# Length averaging of delay spread in a metal line

Dear colleague,

Take an ensemble of nominally identical ruthenium lines, each of length $L=$ 1000 nm, whose local resistance fluctuates with a correlation length $a=$ 20 nm. I treat them as model metal lines with an assumed local relative resistance spread $s=$ 10%. The percentages below are therefore the model's, not measured properties of ruthenium.

**The question.** How does the relative spread of the delay respond if one thing is changed and all else is kept?

1. The line is lengthened to 4000 nm.
2. The correlation length grows to 80 nm.
3. The correlation length grows to 10000 nm.
4. The open far end receives a load capacitance equal to the total capacitance of the wire.

## The result we need

An ideal source steps the end $x=0$ of an uncharged wire to the voltage $\varphi_0$ at $t=0$. The wire has resistance $r(x)$ and constant capacitance $c$, both per unit length, and its far end is open. I define the Elmore delay as
$$T=\int_0^\infty\left[1-\frac{\varphi(L,t)}{\varphi_0}\right]dt .$$
The voltage drop along the wire is $\varphi_0-\varphi(L,t)=\int_0^L r(x)\,i(x,t)\,dx$. Over all time, the charge passing $x$ is the final charge stored beyond it, $\varphi_0c(L-x)$. Hence
$$T=c\int_0^L r(x)\,(L-x)\,dx .$$
Resistance near the driver has the greatest weight, because the most charge flows through it.

Write $r(x)=\bar r[1+\delta(x)]$, where $\delta$ has ensemble mean zero and covariance $s^2e^{-|x-x'|/a}$. The mean delay is $\bar T=\bar r cL^2/2$. With $u=(L-x)/L$, $v=(L-x')/L$ and $\varepsilon=a/L$, the relative variance is
$$\frac{\operatorname{Var}T}{\bar T^2}=4s^2\int_0^1\!\!\int_0^1 uv\,e^{-|u-v|/\varepsilon}\,du\,dv\equiv s^2F(\varepsilon).$$
The two halves $v<u$ and $v>u$ contribute equally. In the first half the inner integral is
$$\int_0^u v\,e^{-(u-v)/\varepsilon}dv=\varepsilon u-\varepsilon^2\left(1-e^{-u/\varepsilon}\right).$$
Multiplying by $u$, integrating from 0 to 1, and restoring the factor 8 gives
$$F(\varepsilon)=8\left[\frac{\varepsilon}{3}-\frac{\varepsilon^2}{2}+\varepsilon^4-\varepsilon^3(1+\varepsilon)e^{-1/\varepsilon}\right].$$

Two limits follow. For $a\ll L$,
$$F=\frac{8a}{3L}\left(1-\frac{3a}{2L}+\dots\right),$$
so the relative variance tends to $8s^2a/(3L)$. For $a\gg L$ the exponential in the double integral tends to 1, the integral tends to $1/4$, and the relative variance tends to $s^2$.

By "relative spread" I mean the standard deviation divided by the mean, $\sigma=s\sqrt{F}$. Since $T$ is linear in $\delta$, this formula needs neither a Gaussian distribution nor an expansion in small $s$. The mean resistance $\bar r$ and the capacitance $c$ cancel.

## First by reasoning

**Change 1: a longer line.** More independent stretches are averaged, so the relative spread falls. The leading law gives $\sigma\propto L^{-1/2}$, and four times the length means a factor of $1/2$. The correction $1-3a/(2L)$ moves closer to 1 as $L$ grows, so the factor should lie above $1/2$. The absolute spread nevertheless rises: the mean delay grows as $L^2$, and the product grows as $L^{3/2}$, which is a factor of 8.

**Change 2: a moderately longer correlation length.** Fewer independent stretches remain, so the spread rises. The leading law gives $\sigma\propto a^{1/2}$, hence a factor of 2 for four times the correlation length. Here the correction moves away from 1, so the factor should lie below 2.

**Change 3: a correlation length far above the line length.** The square-root law would now predict a factor of 22.4 and a delay spread above $s$. That is impossible: the weights are positive and the correlation never exceeds 1, so $\sigma\le s$. Each line instead has nearly one common resistance deviation along its whole length, and $\sigma$ approaches $s$ from below. Starting from $s\sqrt{8a/(3L)}$, with the original $a$, the estimated factor is $\sqrt{3L/(8a)}=$ 4.33.

**Change 4: a load at the far end.** The load's charge passes through every part of the wire. Let $\lambda$ be the load capacitance divided by $cL$. The weight $u$ becomes $u+\lambda$, which is relatively more even. For short correlations the relative variance tends to
$$2s^2\varepsilon\,\frac{\int_0^1(u+\lambda)^2du}{\left[\int_0^1(u+\lambda)\,du\right]^2}
=2s^2\varepsilon\,\frac{\frac13+\lambda+\lambda^2}{\left(\frac12+\lambda\right)^2}.$$
Going from $\lambda=0$ to $\lambda=1$ multiplies this by $7/9$. The relative spread should fall by the factor $\sqrt7/3=$ 0.882.

## Then by calculation

The first three changes need $F$ alone. For the load, one further integral enters:
$$K(\varepsilon)=\int_0^1\!\!\int_0^1e^{-|u-v|/\varepsilon}du\,dv
=2\left[\varepsilon-\varepsilon^2\left(1-e^{-1/\varepsilon}\right)\right].$$
Replacing $u,v$ by $1-u,1-v$ leaves the exponential unchanged, so the same integral with an extra factor $u$ equals $K/2$. Expanding $(u+\lambda)(v+\lambda)$ then gives
$$\sigma^2=s^2\,\frac{F(\varepsilon)+4\lambda(1+\lambda)K(\varepsilon)}{(1+2\lambda)^2}.$$

The original line has $\sigma=$ 2.27%. The factors in the table are relative to this value.

| Change | Estimated factor | Calculated factor | New $\sigma$ (%) |
|---|---:|---:|---:|
| 1. Length 4000 nm | $1/2$ | 0.506 | 1.15 |
| 2. Correlation length 80 nm | 2 | 1.91 | 4.34 |
| 3. Correlation length 10000 nm | 4.33 | 4.34 | 9.87 |
| 4. Load with $\lambda=1$ | 0.882 | 0.886 | 2.01 |

The calculation confirms all four signs. It also puts the first factor above $1/2$ and the second below 2, as the correction term required.

The saturation argued for in change 3 appears when $\sigma$ is plotted against the correlation length $a$, with $L=$ 1000 nm and $s=$ 10% held fixed and no load at the far end. At the original $a=$ 20 nm the full result lies close to the square-root law. With growing $a$ it bends away below that law and approaches $s$, while the square-root law crosses $s$ and keeps rising.

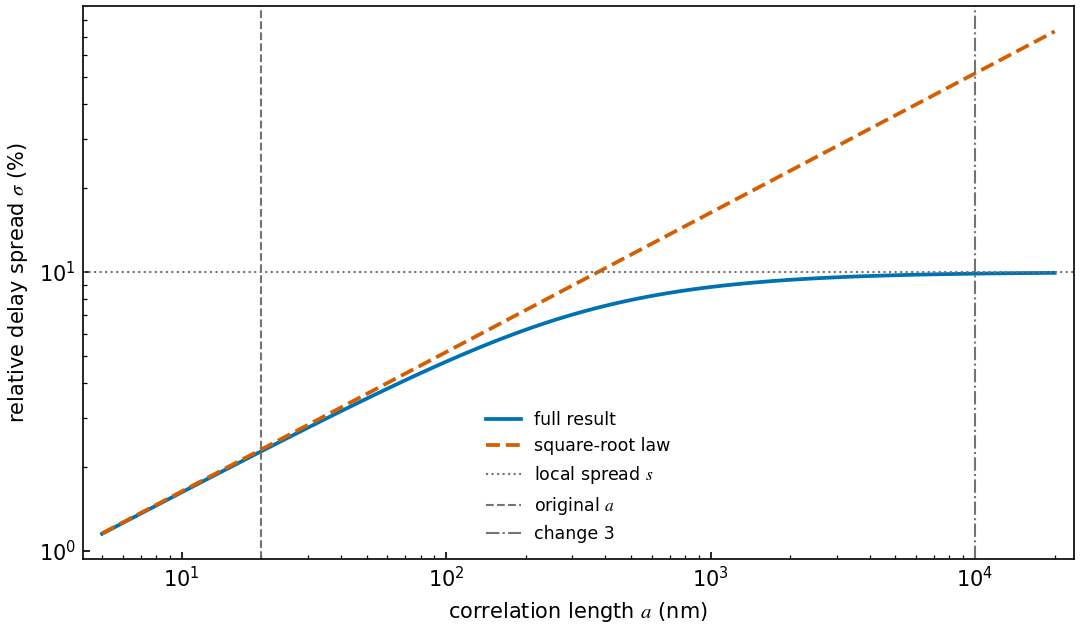

For the absolute spread, multiply each factor by the change in mean delay. In change 1 the mean rises by $4^2$, so the absolute spread rises by a factor of 8.09. In changes 2 and 3 the mean stays fixed, and the absolute and relative factors agree. In change 4 the mean rises from $\bar r cL^2/2$ to $3\bar r cL^2/2$, so the absolute spread rises by a factor of 2.66 although the relative spread falls.

If you compare lines of different length, plot $\sigma^2$ against $1/L$. Within this model, the part with $L\gg a$ approaches a straight line through the origin with slope $8s^2a/3$. That slope fixes the product $s^2a$. To separate $s$ from $a$, include lines short enough for the curvature of $F$ to be resolved.